LÖWDIN SPIN PROJECTION AND SANIBEL COEFFICIENTS

A determinant with u singly occupied α orbitals and v singly occupied β orbitals has a definite spin projection M = (u − v)/2. For v > 0 it is a mixture of total spins. This page derives the part with the lowest of these spins, S = M: its expansion in determinants, its weight and its energy.

1. PREMISES AND CONVENTIONS

Spins are measured in units of ħ. Operators carry a hat, quantum numbers do not. C(n,k) is the binomial coefficient n!/[k!(n − k)!].

The open shells are N = u + v orthonormal spatial orbitals φ_1, ..., φ_N, each occupied by one electron, with u ≥ v. Set A contains the orbitals 1 to u, set B the orbitals u+1 to N. The starting determinant Φ has spin α on every orbital of A and spin β on every orbital of B. Further orbitals, orthogonal to these, may be doubly occupied.

Determinants are written with the spatial orbitals in the fixed order 1, ..., N, and a change of spin is made in place. For u = v = 1 this means

  Φ = |φ_1α φ_2β|, and the interchange of the two spins gives |φ_1β φ_2α|.

Writing the second determinant as |φ_2α φ_1β| would reverse its sign, so the signs below belong to the fixed order.

Let X be a subset of A and Y a subset of B, both with k members. D[X,Y] is the determinant obtained from Φ by turning the spins on X from α to β and those on Y from β to α. The number k is called its level. The sum of all determinants of level k is

  T_kΦ = Σ_X Σ_Y D[X,Y], k = 0, 1, ..., v.

It has C(u,k) C(v,k) terms, and T_0Φ = Φ. Each determinant is counted once. The k members of X can be paired with the k members of Y in k! ways, but all these pairings lead to the same determinant and contribute one term together.

Since the spin orbitals are orthonormal, different determinants D[X,Y] are orthogonal and each has norm one. Therefore

  ⟨T_kΦ|T_mΦ⟩ = 0 for k ≠ m,
  ⟨T_kΦ|T_kΦ⟩ = C(u,k) C(v,k).   (1)

2. HOW THE SPIN OPERATORS ACT

In second quantisation the raising operator is

  Ŝ_+ = Σ_p a†_pα a_pβ.

Each term is a product of two fermion operators, so it commutes with the creation operators of all other orbitals. It therefore changes β to α on orbital p in place, without a sign. If orbital p already has spin α alone, the term gives zero.

On a doubly occupied orbital the term also gives zero, because it would create a second α electron there. The same holds for Ŝ_− = (Ŝ_+)† with α and β exchanged, and the two electrons contribute nothing to Ŝ_z. The closed shells thus stay unchanged, and the spin algebra is that of N spins one half.

From [Ŝ_x, Ŝ_y] = iŜ_z follows

  Ŝ_−Ŝ_+ = (Ŝ_x − iŜ_y)(Ŝ_x + iŜ_y)
      = Ŝ_x² + Ŝ_y² + i[Ŝ_x, Ŝ_y]
      = Ŝ² − Ŝ_z² − Ŝ_z,

and hence

  Ŝ² = Ŝ_−Ŝ_+ + Ŝ_z(Ŝ_z + 1).   (2)

Apply this to a determinant D with u spins α and v spins β. Ŝ_+ raises one β spin, say on orbital q. Ŝ_− then lowers one α spin, say on orbital p. There are two cases.

(a) p = q. The spin returns to its old value. This happens once for each β spin and gives vD.

(b) p ≠ q. Orbital p had spin α and orbital q had spin β, and the two spins have been interchanged.

Consequently

  Ŝ²D = [M(M + 1) + v] D + Σ (D with one αβ pair interchanged),   (3)

where the sum runs over all uv pairs of one α and one β orbital in D.

3. THE PROJECTOR

The total spin s of N spins one half is at most N/2. A state with spin projection M ≥ 0 needs s ≥ M, with s − M an integer. In the space of fixed M the candidates are therefore

  s = M, M + 1, ..., N/2.

Since N/2 − M = v, these are v + 1 values. For one of them, S, define

  Ô_S = Π_(s≠S) [Ŝ² − s(s + 1)] / [S(S + 1) − s(s + 1)].   (4)

The denominators equal (S − s)(S + s + 1) and do not vanish for s ≠ S. The factors commute because each is a polynomial in Ŝ².

Let Ψ_J be an eigenfunction of Ŝ² with spin J.

- If J ≠ S, the factor with s = J contains J(J + 1) − J(J + 1) = 0, so Ô_SΨ_J = 0.
- If J = S, each numerator equals its denominator, so Ô_SΨ_S = Ψ_S.

Ŝ² is Hermitian, so its eigenfunctions span the space and those of different spin are orthogonal. Ô_S therefore keeps the component of spin S and removes the others. It is a real polynomial in a Hermitian operator, which gives

  Ô_S† = Ô_S and Ô_S² = Ô_S.   (5)

The weight of spin S in the normalised determinant Φ is the squared norm of its component:

  w_S = ⟨Ô_SΦ|Ô_SΦ⟩ = ⟨Φ|Ô_S|Φ⟩.   (6)

4. THE PROJECTED FUNCTION HAS ONE COEFFICIENT PER LEVEL

Take a function whose coefficients depend on the level alone,

  Ψ = Σ_k c_k T_kΦ.

To find the coefficient of a given D[X,Y] of level m in Ŝ²Ψ, use (3). The interchange of a pair is its own inverse, so the determinants that lead to D[X,Y] are those reached from it by one interchange.

In D[X,Y] the α spins sit on the u − m orbitals of A outside X and on the m orbitals of Y. The β spins sit on the m orbitals of X and on the v − m orbitals of B outside Y. The possible interchanges are:

- α in A outside X with β in X: (u − m)m pairs, level stays m.
- α in Y with β in B outside Y: m(v − m) pairs, level stays m.
- α in A outside X with β in B outside Y: (u − m)(v − m) pairs, level becomes m + 1.
- α in Y with β in X: m² pairs, level becomes m − 1.

The four numbers add up to uv, as (3) requires. The new coefficient is

  (Ŝ²Ψ)_m = [M(M + 1) + v + m(u + v − 2m)] c_m
        + (u − m)(v − m) c_(m+1) + m² c_(m−1).   (7)

At m = 0 the factor m² removes the undefined c_(−1). At m = v the factor v − m removes c_(v+1).

The right-hand side depends on m and not on the particular sets X and Y. So Ŝ² maps a combination of the T_kΦ to another such combination. Φ = T_0Φ is one of them, and Ô_S is a polynomial in Ŝ². Hence

  Ô_SΦ = Σ_(k=0)^v c_k T_kΦ.   (8)

This holds for each spin S in the list of section 3. From here on S = M = (u − v)/2.

5. THE RATIO OF THE COEFFICIENTS

Let Ψ be a function with total spin S and projection M = S. By (2),

  ⟨Ŝ_+Ψ|Ŝ_+Ψ⟩ = ⟨Ψ|Ŝ_−Ŝ_+|Ψ⟩ = [S(S + 1) − M(M + 1)] ⟨Ψ|Ψ⟩ = 0,

so Ŝ_+Ψ = 0. Apply this to Ô_SΦ in the form (8), assuming v ≥ 1.

Ŝ_+Ô_SΦ is a sum of determinants with u + 1 spins α and v − 1 spins β. Choose one of them, E. Let k be the number of its β spins in A. Then B contains v − 1 − k spins β and k + 1 spins α, with k between 0 and v − 1.

E arises from each determinant in which one of the α spins of E is still β. There are two kinds:

- The α spin is in A. There are u − k choices. The earlier determinant has k + 1 spins β in A and k + 1 spins α in B, so its coefficient is c_(k+1).
- The α spin is in B. There are k + 1 choices. The earlier determinant has k spins β in A and k spins α in B, so its coefficient is c_k.

The coefficient of E must vanish:

  (u − k) c_(k+1) + (k + 1) c_k = 0, k = 0, ..., v − 1.   (9)

Because k ≤ v − 1 < u, division by u − k is allowed, and

  c_(k+1) = − (k + 1)/(u − k) · c_k.

Repeated use from k = 0 gives

  c_k = (−1)^k · [1·2···k] / [u(u − 1)···(u − k + 1)] · c_0
    = (−1)^k · k!(u − k)!/u! · c_0
    = (−1)^k c_0 / C(u,k).   (10)

For v = 0 there is the single coefficient c_0, and (10) holds as well.

6. THE LEADING COEFFICIENT

Define the function

  χ = Σ_(k=0)^v (−1)^k T_kΦ / C(u,k).   (11)

Equations (8) and (10) say that Ô_SΦ = c_0χ. The coefficients of χ satisfy (9), so Ŝ_+χ = 0. By (2), Ŝ²χ = M(M + 1)χ. Thus χ has spin S = M, and Ô_Sχ = χ.

The k = 0 term of χ is Φ, and the other terms are orthogonal to Φ. Using (5),

  1 = ⟨χ|Φ⟩ = ⟨Ô_Sχ|Φ⟩ = ⟨χ|Ô_SΦ⟩ = c_0⟨χ|χ⟩.

This proves that c_0 is not zero and gives c_0 = 1/⟨χ|χ⟩. With (1),

  ⟨χ|χ⟩ = Σ_k C(u,k)C(v,k)/C(u,k)² = Σ_(k=0)^v C(v,k)/C(u,k).   (12)

The sum follows from the beta integral

  ∫_0^1 t^k (1 − t)^(u−k) dt = k!(u − k)!/(u + 1)! = 1/[(u + 1)C(u,k)].

Insert it for 1/C(u,k) and take the factor (1 − t)^(u−v) out of the sum:

  ⟨χ|χ⟩ = (u + 1) ∫_0^1 (1 − t)^(u−v) [Σ_k C(v,k) t^k (1 − t)^(v−k)] dt.

By the binomial theorem the bracket is [t + (1 − t)]^v = 1. What remains is

  ⟨χ|χ⟩ = (u + 1) ∫_0^1 (1 − t)^(u−v) dt = (u + 1)/(u − v + 1).

Since u − v = 2S,

  c_0 = (2S + 1)/(u + 1).   (13)

7. RESULT

For orthonormal open-shell orbitals, u ≥ v and S = M = (u − v)/2,

  Ô_SΦ = (2S + 1)/(u + 1) · Σ_(k=0)^v (−1)^k T_kΦ / C(u,k).   (14)

The numbers c_k = (−1)^k (2S + 1)/[(u + 1)C(u,k)] are the Sanibel coefficients for S = M.

The coefficient of Φ in Ô_SΦ is ⟨Φ|Ô_S|Φ⟩, so by (6) the weight of spin S is

  w_S = (2S + 1)/(u + 1).   (15)

The weight w_S falls from one as v grows, and it falls most steeply for the singlet. Plotted is (15) with u = v + 2S against the number v of β orbitals, with S held fixed at 0, 1 and 2. Only the points at integer v belong to determinants; the lines guide the eye.

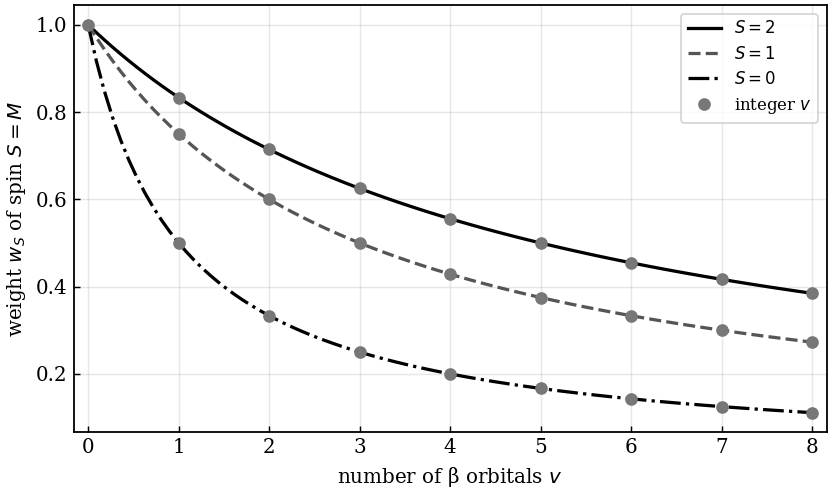

The squared norm of Ô_SΦ is w_S. The normalised spin eigenfunction is therefore Ô_SΦ/√w_S. In it, the determinants of level k together have the probability

  P_k = c_k² C(u,k)C(v,k)/w_S = w_S C(v,k)/C(u,k).   (16)

For u = v the binomials cancel, and each level has the same probability 1/(u + 1).

8. ENERGY OF THE PROJECTED FUNCTION

Let Ĥ be a spin-free Hamiltonian in atomic units, with one-electron terms and the electron repulsion 1/r_12. It commutes with Ŝ² and so with Ô_S. By (5), the energy of the projected function is

  E_S = ⟨Ô_SΦ|Ĥ|Ô_SΦ⟩/⟨Ô_SΦ|Ô_SΦ⟩ = ⟨Φ|ĤÔ_S|Φ⟩/w_S
    = Σ_k (−1)^k ⟨Φ|Ĥ|T_kΦ⟩/C(u,k).

A determinant of level k differs from Φ in 2k spin orbitals. By the Slater–Condon rules, an operator with at most two-electron terms has no matrix element between determinants that differ in more than two. The levels k ≥ 2 drop out.

The level k = 0 gives E_Φ = ⟨Φ|Ĥ|Φ⟩. At k = 1, one orbital p of A and one orbital q of B have interchanged their spins. The Slater–Condon rule for two replaced spin orbitals gives a direct and an exchange integral:

  ⟨pα qβ|1/r_12|pβ qα⟩ − ⟨pα qβ|1/r_12|qα pβ⟩ = 0 − K_pq.

The direct integral vanishes by spin orthogonality. The other one contains

  K_pq = ∬ φ_p*(1) φ_q*(2) (1/r_12) φ_q(1) φ_p(2) dr_1 dr_2.

With the factor (−1)/C(u,1) = −1/u from (14), the energy is

  E_S = E_Φ + (1/u) Σ_(p in A) Σ_(q in B) K_pq.   (17)

For v = 0 the double sum is empty and E_S = E_Φ.

9. NUMERICAL ILLUSTRATION: DISSOCIATED N₂

Model. The left atom has three orthonormal p orbitals with spin α, the right atom three with spin β. All other electrons are in doubly occupied orbitals. The atoms are so far apart that the model takes the product of a left and a right orbital to be zero at each point. Left and right orbitals are then orthogonal, and the premises of section 1 hold with u = 3 and v = 3. The projection is M = 0, and the spin sought is the singlet, S = 0.

Equation (15) gives the singlet weight w_0 = 0.250. The coefficients (14) and level probabilities (16) are:

  k = 0: 1 determinant, c_0 = 0.250, P_0 = 0.250
  k = 1: 9 determinants, c_1 = −0.0833, P_1 = 0.250
  k = 2: 9 determinants, c_2 = 0.0833, P_2 = 0.250
  k = 3: 1 determinant, c_3 = −0.250, P_3 = 0.250

At level k the left atom has k spins β and 3 − k spins α, so its spin projection is 3/2 − k. The four values are equally probable and cancel in pairs. The mean spin projection of the left atom, which is 3/2 in Φ, is zero in the singlet.

The remaining weight of Φ belongs to the spins 1, 2 and 3. For u = v = 3 and M = 0, equation (7) reads

  (Ŝ²Ψ)_m = [3 + 2m(3 − m)] c_m + (3 − m)² c_(m+1) + m² c_(m−1).

Start from the coefficients (1, 0, 0, 0) of Φ and apply the three factors of (4) for each spin in turn. The first component of the outcome is the weight (6):

  singlet, S = 0: 0.250
  triplet, S = 1: 0.450
  quintet, S = 2: 0.250
  septet, S = 3: 0.0500

The weights add up to one. The mean of Ŝ² is Σ_S w_S S(S + 1) = 3, in agreement with the diagonal term M(M + 1) + v of (3).

Each K_pq in (17) contains the product of a left and a right orbital at the same point, which is zero in this model. Hence E_0 = E_Φ: the determinant has the energy of the projected singlet, although its singlet weight is 0.250.